Bi₂Se₃ film between two superconductors with phase difference π: how do the gap and the edge modes respond?

THE QUESTION

A Bi₂Se₃ film of thickness 6 nm lies between two s-wave superconductors whose phases differ by π. The Fermi level is 50 meV above the middle of the bulk gap, and a gate shifts the top face by +10 meV and the bottom face by −10 meV. One thing is changed at a time:

1. the gate shift is raised;
2. the Fermi level is lowered;
3. the film is made thinner;
4. the phase difference is set to 0;
5. the bottom superconductor pairs more weakly.

Does the excitation gap rise, fall or stay, and by how much? Do the helical Majorana modes at the film edge survive? Here "gap" means the lowest excitation energy.

THE MODEL

Let σ act on spin and τ on the faces, with τz = +1 at the top and −1 at the bottom. The film Hamiltonian is

h(k) = ħv(kxσy − kyσx)τz + Uτz + mτx − μ.

U is the gate shift, m > 0 the coupling of the two faces, and μ > 0 the Fermi level. Time reversal is T = iσyK, and h respects it. The velocity enters through ħv = 0.3 eV nm, an assumed value.

Each superconductor pairs the electrons of its own face. We choose the common phase so that the top amplitude is positive. At phase difference π the pairing matrix is Δ̂ = Δτz, with an assumed Δ = 1 meV. Time reversal turns a phase difference φ into −φ, so the symmetry holds for φ = 0 and φ = π and for no other value modulo 2π.

With holes written in the time-reversed basis, and ρ acting on particle and hole, the superconducting Hamiltonian is

H = hρz + Δ̂ρx.

The operator kxσy − kyσx has eigenvalues λk with λ = ±1 and commutes with h. In each λ sector define x = λħvk + U. Then

h = xτz + mτx − μ, with band energies ±√(x² + m²) − μ.

For μ > m there are two Fermi circles, at x = +q and x = −q, where q = √(μ² − m²). Their radii are |q − U|/ħv and (q + U)/ħv. They differ for U > 0, so the Fermi surfaces are then non-degenerate.

THE RESULT WE USE

Premises: time reversal holds, the Fermi surfaces s are non-degenerate, and the pairing is weak with a nonzero value on each of them. That value is the real number δₛ = ⟨s|Δ̂|s⟩. Then

in 2D: N = ∏ₛ sgn(δₛ)^mₛ, with mₛ the number of time-reversal-invariant momenta that surface s encloses;
in 1D: N = ∏ₛ sgn(δₛ), over the Fermi points in 0 < k < π, with k in units of the inverse lattice spacing.

N = −1 is the topological phase. By bulk-boundary correspondence its edge to a trivial region carries an odd number of helical Majorana pairs. An empty product is +1.

Which momenta are enclosed? Take a triangular in-plane lattice with spacing a = 4.143 Å (compiled value, Luo 2012). Its invariant momenta are Γ and three points at distance 2π/(√3a) = 8.76 nm⁻¹ from Γ. The outer circle has radius 0.192 nm⁻¹. Each circle therefore encloses Γ alone, and mₛ = 1 for both.

What are the signs? A state with energy μ in the upper band has ⟨τz⟩ = x/√(x² + m²), which is ±q/μ on the two circles. Hence

δ₊ = +Δq/μ and δ₋ = −Δq/μ.

One circle lives mainly on the top face and the other mainly on the bottom face, and each takes the sign of its own superconductor. The product is N = −1.

WHY THE SIGNS DECIDE

H anticommutes with ρy, so in the eigenbasis of ρy it is off-diagonal, with the blocks A = h + iΔ̂ and A† = h − iΔ̂. Its zero modes are those of A and of A†, and the bulk gap closes where det A = 0. On the line ky = 0 the spin σy is conserved. Take the sector σy = +1, where x = ħvkx + U runs from −∞ to +∞.

At weak pairing, the eigenvalue of A that matters near a Fermi point is ξ + iδₛ, where ξ is the band energy measured from the Fermi level. At x = −q, ξ turns from positive to negative while δ < 0, so the phase goes from 0 to −π. At x = +q, ξ turns positive again while δ > 0, so the phase goes on to −2π. The winding is w = −1. With equal signs the second step would undo the first, and w would be 0.

Time reversal gives the other spin sector the opposite winding, and the 1D index is (−1)^w. The half-line kx > 0 crosses each circle once, so the 1D product gives the same answer. The 2D index is the product of the 1D indices on the two parallel invariant lines of the Brillouin zone. The second line meets no Fermi circle and contributes +1.

The determinant confirms this beyond weak pairing:

det A = μ² − m² − (x + iΔ)².

It vanishes for real x if and only if x = 0 and m² = μ² + Δ². For m² < μ² + Δ² its winding is −1, and for m² > μ² + Δ² it is 0.

THE GAP

Squaring H gives

H² = x² + m² + μ² + Δ² − 2(μxτz + μmτx − mΔρyτy).

The three matrices in the bracket anticommute pairwise, so the bracket has eigenvalues ±√(μ²x² + m²μ² + m²Δ²). The lower branch is

E² = x² + m² + μ² + Δ² − 2√(μ²x² + m²(μ² + Δ²)).

As a function of x² this is convex. Setting its derivative to zero makes the root equal to μ², which gives x² = μ² − m² − m²Δ²/μ². If this is not negative, the gap is

G = Δ√(1 − m²/μ²) = Δq/μ.

The first-order values |δₛ| are thus the full gap of the model. If the expression for x² is negative, the minimum lies at x = 0 and

G = |√(μ² + Δ²) − m|.

HOW THICKNESS SETS m

Model the bulk as an isotropic Dirac material with band energies ±√(M² + ħ²v²k²). Its gap is 2M, and we set 2M = 0.3 eV (compiled value, Park 2016). At k = 0 in the plane, the amplitudes f and g obey

(ħv d/dz − M)f = εg and (−ħv d/dz − M)g = εf.

Outside the film the mass has the opposite sign and tends to infinity. This forces g = 0 at the top face z = d/2 and f = 0 at the bottom face z = −d/2. For d > ħv/M there is a solution

f = sinh κ(z + d/2), g = sinh κ(d/2 − z), ħvκ = M tanh κd, ε = M/cosh κd.

Reversing the sign of g reverses ε. In the basis of f alone (top) and g alone (bottom) the energy is therefore mτx, with

m = M/cosh κd.

We keep this pair of states alone. With u = κd the thickness is d = (ħv/M) u/tanh u, which grows with u, while m falls with u. A thinner film has the larger m. At 6 nm the model gives m = 15.1 meV.

The reference state then has q = 47.7 meV, G = 0.953 meV and N = −1. All gaps below are values of this model with its assumed ħv and Δ.

CHANGE 1: THE GATE SHIFT IS RAISED FROM 10 TO 20 meV

Reasoning. It is tempting to say that asymmetry favours one face and so changes the gap. But the face content of a state depends on x and m, and the circles sit at x = ±q for any U. The gate moves the circles in k and leaves their face content alone. The gap stays, and so do the edge modes.

Calculation. The two λ sectors together cover all real x, so the minimum of E over k does not contain U. The gap remains 0.953 meV. The inner radius falls from 0.126 to 0.0922 nm⁻¹, and the outer one rises from 0.192 to 0.226 nm⁻¹.

What if U reaches 60 meV, above q? On the way, at U = q, the inner circle shrinks to the point Γ, and the Fermi-surface formula does not apply at that value. The gap is still Δq/μ there, so N cannot change. Beyond it both circles belong to λ = −1, each encloses Γ, and the signs are still opposite. The same continuity covers U = 0, where the circles coincide.

CHANGE 2: THE FERMI LEVEL IS LOWERED FROM 50 TO 20 meV

Reasoning. Closer to the band edge, q shrinks while m stays. The states spread more evenly over the two faces and feel both signs of the pairing, which cancel in part. The gap falls. The signs of δ₊ and δ₋ stay opposite as long as q > 0, so the edge modes survive.

Calculation. The slope is

dG/dμ = Δm²/(μ²q) > 0,

so lowering μ lowers G. At 20 meV the gap is 0.654 meV, which is 0.686 of the reference, with N = −1.

A further step to 10 meV puts the Fermi level below m. There is no Fermi surface, the product is empty and N = +1. The determinant agrees, since m² > μ² + Δ². The gap is now m − √(μ² + Δ²) = 5.08 meV, larger than the reference value, and the topological edge modes are gone. A larger gap does not mean a better protected Majorana mode here, because it belongs to the other phase.

CHANGE 3: THE FILM IS THINNED FROM 6 TO 4 nm

Reasoning. The faces come closer, m rises, and q falls at fixed μ. The pairing cancels more, as in change 2. The gap falls, and the edge modes survive until m passes √(μ² + Δ²).

Calculation. At 4 nm, m = 43.3 meV and q/μ = 0.501. The gap is 0.501 meV, or 0.526 of the reference, with N = −1.

Where is the transition? Set m = μ* with μ* = √(μ² + Δ²). Then cosh κd = M/μ* and ħvκ = √(M² − μ*²), so

d* = ħv arcosh(M/μ*)/√(M² − μ*²) = 3.74 nm.

At 3 nm the film is below d*. There m = 76.9 meV, the gap is 26.9 meV, and N = +1.

CHANGE 4: THE PHASE DIFFERENCE GOES FROM π TO 0

Reasoning. Both faces now pair with the same sign, so a state spread over both faces suffers no cancellation. The gap rises. Both circles have δₛ > 0, so N = +1 and the topological edge modes vanish.

Calculation. With Δ̂ = Δ times the unit matrix, H² = h² + Δ². Since h has zero eigenvalues on the Fermi circles, the gap is Δ. The ratio to the reference gap is μ/q = 1.05 for the 6 nm film. For the 4 nm film the same switch multiplies the gap by 1.99.

Phases between π and 0 break time reversal, and N is undefined there. A change of N between the two ends therefore does not require the gap to close on the way.

CHANGE 5: THE BOTTOM SUPERCONDUCTOR PAIRS MORE WEAKLY

Start from the 4 nm film, with phase difference π. Keep Δₜ = 1 meV at the top and lower the bottom strength Δ_b from the same value, so that Δ̂ has the entries Δₜ and −Δ_b.

Reasoning. The outer circle, at x = −q, has the weight (1 + t)/2 on the bottom face and (1 − t)/2 on the top face, with t = q/μ. Its negative pairing comes from the bottom and is opposed by the leak from the top. Weakening the bottom lowers the gap. At some nonzero Δ_b the leak wins, δ₋ turns positive, and the edge modes are lost.

Calculation. To first order in the pairing,

δ₊ = [Δₜ(1 + t) − Δ_b(1 − t)]/2,
δ₋ = [Δₜ(1 − t) − Δ_b(1 + t)]/2.

For Δ_b < Δₜ the smaller magnitude is |δ₋|, and it is the gap. The sign of δ₋ changes at

Δ_b/Δₜ = (1 − t)/(1 + t) = 0.332.

At Δ_b = 0.5 meV, δ₋ = −0.126 meV. The bottom pairing has dropped to 0.500 of its value, but the gap to 0.251 of its value, and N = −1. At Δ_b = 0.2 meV, δ₋ = 0.0992 meV. Both signs are now positive and N = +1.

The determinant shows that the gap closes between these two cases. Write Δ̄ = (Δₜ + Δ_b)/2 and r = (Δₜ − Δ_b)/(Δₜ + Δ_b). Then det A = 0 requires

x = −rμ and r² = 1 − m²/(μ² + Δ̄²).

In the limit Δ̄ → 0 this becomes r = t, which is the threshold above, and x = −q, which is the outer circle.

Thickness moves this threshold. For the 6 nm film it lies at Δ_b/Δₜ = 0.0240, so the thicker film tolerates a weaker bottom contact.

The pairing δ₋ on the outer circle, to first order, is plotted against the bottom strength Δ_b for both films, with Δₜ = 1 meV, μ = 50 meV and phase difference π held fixed. The distance of a line from zero is the gap, and N is −1 where the line runs below zero and +1 where it runs above. The line of the 4 nm film crosses zero at Δ_b = 0.332 meV, that of the 6 nm film only at 0.0240 meV, close to the left edge.

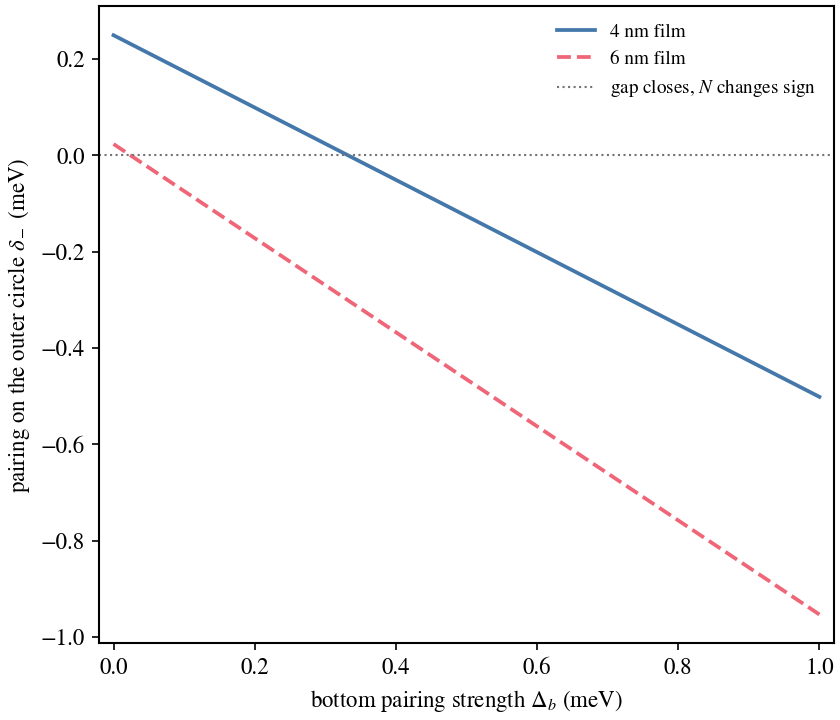

SUMMARY OF PREDICTIONS

Condition | gap in meV | N
reference, 6 nm | 0.953 | −1
gate shift 20 meV | 0.953 | −1
Fermi level 20 meV | 0.654 | −1
Fermi level 10 meV | 5.08 | +1
thickness 4 nm | 0.501 | −1
thickness 3 nm | 26.9 | +1
phase difference 0, 6 nm | 1 | +1
4 nm, Δ_b = 0.5 meV | 0.126 | −1
4 nm, Δ_b = 0.2 meV | 0.0992 | +1